Dear Clara,

Copper, Cu$_2$O and Cu$_2$S in contact with a gas fix the SO$_2$ pressure once the temperature is chosen. Below I derive this pressure, find how it scales with each quantity you can change, and locate the crossovers.

\subsection*{Balance and conventions}

The balanced reaction is
\begin{equation}
\mathrm{Cu_2S + 2\,Cu_2O = 6\,Cu + SO_2}.
\label{eq:reaction}
\end{equation}
I take the solids as pure and stoichiometric, their free energies as independent of pressure, and the gas as ideal. No other condensed phase is admitted. Let $G_O$, $G_S$ and $G_G$ be the molar formation free energies of Cu$_2$O, Cu$_2$S and SO$_2$ from solid Cu, O$_2$ gas and S$_2$ gas, each gas at $p^\circ=$ 100 kPa. Equilibrium of \eqref{eq:reaction} requires $G_G+RT\ln(p_*/p^\circ)=G_S+2G_O$, so
\begin{equation}
RT\ln\frac{p_*}{p^\circ}=2G_O+G_S-G_G .
\label{eq:main}
\end{equation}
Another sulfur reference adds the same amount to $G_S$ and $G_G$, which cancels. Three components in four phases leave one degree of freedom, and choosing $T$ uses it. Argon adds a component and hence a freedom, the total pressure, but under the stated premises it leaves $p_*$ unchanged.

For numbers I use a model with the stoichiometry of \eqref{eq:reaction} at $T_1=$ 1200 K. Its formation enthalpies and entropies are assumed:
\begin{center}
\begin{tabular}{lcc}
 & enthalpy, kJ/mol & entropy, J/(mol K)\\
Cu$_2$O & $-170$ & $-70$\\
Cu$_2$S & $-130$ & $-30$\\
SO$_2$ & $-360$ & $-75$
\end{tabular}
\end{center}
All results computed from them belong to the model, not to the materials. With $G=H_f-TS_f$ at $T_1$, the right side of \eqref{eq:main} is 4 kJ/mol and $p_1\equiv p_*(T_1)=$ 149 kPa.

The same point fixes the other gas pressures. Formation of the oxide from metal gives $\ln(p_{\mathrm{O_2}}/p^\circ)=2G_O/RT$, and formation of the sulfide gives $\ln(p_{\mathrm{S_2}}/p^\circ)=2G_S/RT$. In the model these are 3.26 mPa of O$_2$ and 0.656 mPa of S$_2$.

\subsection*{Dimensional analysis}

Let $H$ and $S$ be the standard enthalpy and entropy of reaction \eqref{eq:reaction}, for the moment independent of temperature. The quantities $p_*$, $p^\circ$, $T$, $R$, $H$ and $S$ contain three independent dimensions: pressure, temperature and molar energy. Three groups remain, $p_*/p^\circ$, $H/RT$ and $S/R$. A new standard pressure $p^{\circ\prime}$ changes $S$ by $-R\ln(p^{\circ\prime}/p^\circ)$ and cannot change $p_*$. Two of the groups therefore merge:
\begin{equation}
\frac{p_*}{p_\infty}=e^{-H/RT},\qquad p_\infty=p^\circ e^{S/R}.
\label{eq:scale}
\end{equation}
In the model $H=$ 110 kJ/mol and $S=$ 95 J/(mol K).

\subsection*{Temperature}

The natural temperature is $H/R=$ 1.32 × 10⁴ K. For $RT\gg H$, equation \eqref{eq:scale} gives the formal limit $p_*\simeq p_\infty(1-H/RT)$. For $RT\ll H$ the pressure is exponentially small compared with $p_\infty$, and its logarithmic slope $d\ln p_*/d\ln T=H/RT$ is large. At $T_1$ this slope is $h\equiv H/RT_1=$ 11.0, so your setting lies on the steep side.

For a furnace near $T_1$, put $u=(T-T_1)/T_1$. Then
\begin{equation}
\frac{p_*}{p_1}=\exp\!\left(\frac{hu}{1+u}\right)
=1+hu+\left(\frac{h^2}{2}-h\right)u^2+\dots
\label{eq:furnace}
\end{equation}
With $h\gg1$, the linear law holds for $|T-T_1|\ll T_1/h$, and the crossover to exponential change lies at $T_1/h=$ 109 K.

You may instead hold the SO$_2$ pressure at $P$ and ask at what temperature $T_P$ the three solids coexist. With $L=\ln(P/p_1)$, equation \eqref{eq:scale} gives
\begin{equation}
\frac{T_P}{T_1}=\frac{1}{1-L/h},\qquad L<h .
\label{eq:TP}
\end{equation}
For $|L|\ll h$ this is $1+L/h+L^2/h^2+\dots$. For $L\to-\infty$ it is $(h/|L|)(1-h/|L|+\dots)$, so the temperature falls as the inverse logarithm of the pressure. The crossover on the low-pressure side is $|L|=h$, or $P=p_1e^{-h}=$ 2.43 Pa. At $P=$ 1 kPa, equation \eqref{eq:TP} gives $T_P=$ 825 K.

\subsection*{Heat capacity}

Now let the reaction have a constant heat capacity $C$, with $H$ and $S$ denoting values at $T_1$. Integrating $d\ln p_*/dT=[H+C(T-T_1)]/RT^2$ from $T_1$ gives
\begin{equation}
\ln\frac{p_*}{p_1}=\frac{hu}{1+u}+\frac{C}{R}\left[\ln(1+u)-\frac{u}{1+u}\right].
\label{eq:cp}
\end{equation}
The bracket begins with $u^2/2$: the heat capacity leaves the value and slope at $T_1$ unchanged. The full quadratic term of \eqref{eq:cp} is
\begin{equation}
\frac{C-C_\times}{2R}\,u^2,\qquad C_\times=\frac{2H}{T_1}.
\end{equation}
For $|C|\ll C_\times$ the enthalpy sets the curvature; for $|C|\gg C_\times$ the heat capacity does. The crossover is at $C_\times=$ 183 J/(mol K).

Far from $T_1$ the bracket has two formal limits. For $T\gg T_1$ it tends to $\ln(T/T_1)-1$, which multiplies the pressure by $e^{-C/R}(T/T_1)^{C/R}$. For $T\ll T_1$ its leading part is $T_1/T$, which replaces $H$ in the exponential by $H-CT_1$; the next part is again $\ln(T/T_1)$.

With an assumed $C=-20$ J/(mol K), cooling to 1100 K gives $p_*=$ 54.3 kPa. Setting $C=0$ gives 54.8 kPa.

\subsection*{Imposed SO$_2$ pressure}

At fixed $T$, suppose your gas supply sets $p_{\mathrm{SO_2}}=p$ and you vary the oxygen pressure. Write $g_i=G_i/RT$, $x=\ln(p_{\mathrm{O_2}}/p^\circ)$ and $y=\ln(p/p^\circ)$. Metal oxidises for $x>x_O=2g_O$. Gas equilibrium gives $\frac12\ln(p_{\mathrm{S_2}}/p^\circ)=y+g_G-x$, so metal turns to sulfide for $x<x_S=y+g_G-g_S$. Between these limits metal is stable, over a width
\begin{equation}
x_O-x_S=\ln\frac{p_*}{p}.
\label{eq:window}
\end{equation}
For $p\ll p_*$ the window grows logarithmically. Close to the invariant point, with $\delta=1-p/p_*$, it closes as $\delta+\delta^2/2+\dots$. At $p=$ 1 kPa and $T_1$ the metal window spans 2.17 decades of oxygen pressure.

For $p>p_*$ the window is gone, and oxide meets sulfide along
\begin{equation}
x_{OS}=\tfrac23\,(y+g_O+g_G-g_S).
\end{equation}
On the sulfide side the metal activity $a_M$ obeys $2\ln a_M=g_S+x-y-g_G$, which rises with $x$. On the oxide side it obeys $2\ln a_M=g_O-x/2$, which falls. Its maximum therefore lies on the boundary:
\begin{equation}
a_M^{\max}=\left(\frac{p_*}{p}\right)^{1/6}.
\label{eq:activity}
\end{equation}
Just above $p_*$, with $\epsilon=p/p_*-1$, this is $1-\epsilon/6+7\epsilon^2/72+\dots$; far above, it is a slow power law. At 1000 kPa of SO$_2$ the model gives $a_M^{\max}=$ 0.728. The crossover between a metal window and a direct oxide--sulfide boundary is $p=p_*$ itself.

The plot below shows the stability limits of oxide and sulfide in the model, with the temperature held at $T_1=$ 1200 K. Metal is stable between the two curves, oxide above them and sulfide below. The metal window narrows as $p$ rises and closes at $p_*$, beyond which the curves coincide as the direct oxide--sulfide boundary.

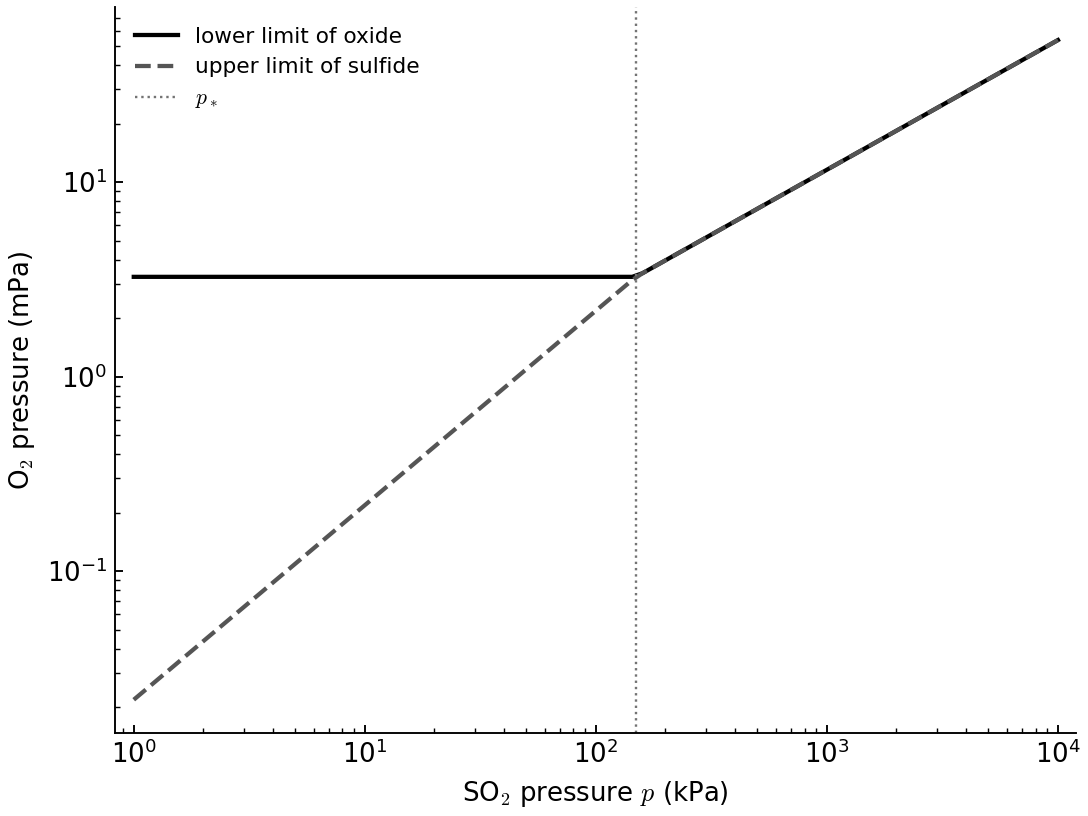

\subsection*{Alloyed metal and impure compounds}

If the solids are solutions with activities $a_M$, $a_O$ and $a_S$ of Cu, Cu$_2$O and Cu$_2$S, the equilibrium constant of \eqref{eq:reaction} gives
\begin{equation}
p=p_*\,\frac{a_S\,a_O^2}{a_M^6}.
\label{eq:alloy}
\end{equation}
Near purity, the relative change is $-(1-a_S)-2(1-a_O)+6(1-a_M)$ to first order. As one activity tends to zero with the others fixed, the pressure follows its power $1$, $2$ or $-6$. A change by a factor $e$ marks the crossovers: $a_S=e^{-1}$, $a_O=e^{-1/2}$ and $a_M=e^{-1/6}$.

Consider an ideal metallic solution whose solute, of mole fraction $X$, stays in the metal. Then $a_M=1-X$ and $p/p_*=(1-X)^{-6}=1+6X+21X^2+\dots$. The crossover lies at $X=1-e^{-1/6}=$ 0.154. At $X=$ 0.05 the invariant pressure is multiplied by 1.36.

\subsection*{Errors in the free energies}

Errors $\delta G_i$ in the tabulated energies combine into $D=2\,\delta G_O+\delta G_S-\delta G_G$ and multiply the predicted pressure by
\begin{equation}
e^{D/RT}=1+\frac{D}{RT}+\frac12\left(\frac{D}{RT}\right)^2+\dots
\end{equation}
For $|D|\ll RT$ the relative pressure error is linear in $D$; for $|D|\gg RT$ the factor is exponentially large or small, according to the sign of $D$. The crossover is $RT_1=$ 9.98 kJ/mol. In the model, the sum $2G_O+G_S=-266$ kJ/mol nearly cancels $G_G=-270$ kJ/mol, leaving a difference smaller than $RT_1$. An assumed error of $+5$ kJ/mol in $G_O$ alone multiplies $p_1$ by 2.72.

\subsection*{Size of the charge}

In an evacuated closed vessel with gas volume $V$, load $n_S$ moles of Cu$_2$S and $n_O$ moles of Cu$_2$O, and count the gas as SO$_2$ alone. Reaction \eqref{eq:reaction} can release at most $\nu=\min(n_S,n_O/2)$ moles. Its driving force is $RT\ln(p_*/p)$, positive while $p<p_*$. It therefore runs until the pressure reaches $p_*$ or a reactant is used up:
\begin{equation}
\frac{p}{p_*}=\min(\Lambda,1),\qquad \Lambda=\frac{\nu RT}{p_*V}.
\label{eq:charge}
\end{equation}
For $\Lambda<1$ your gauge reads the charge, $p=\nu RT/V$; for $\Lambda>1$ it reads the thermodynamics. The crossover is a kink at $\Lambda=1$. With $V=$ 1000 cm$^3$ at $T_1$, the model needs more than 0.0150 mol of Cu$_2$S and more than 0.0299 mol of Cu$_2$O to keep all three solids present. Doubling the charge beyond these amounts leaves the pressure unchanged.

Yours,

Martin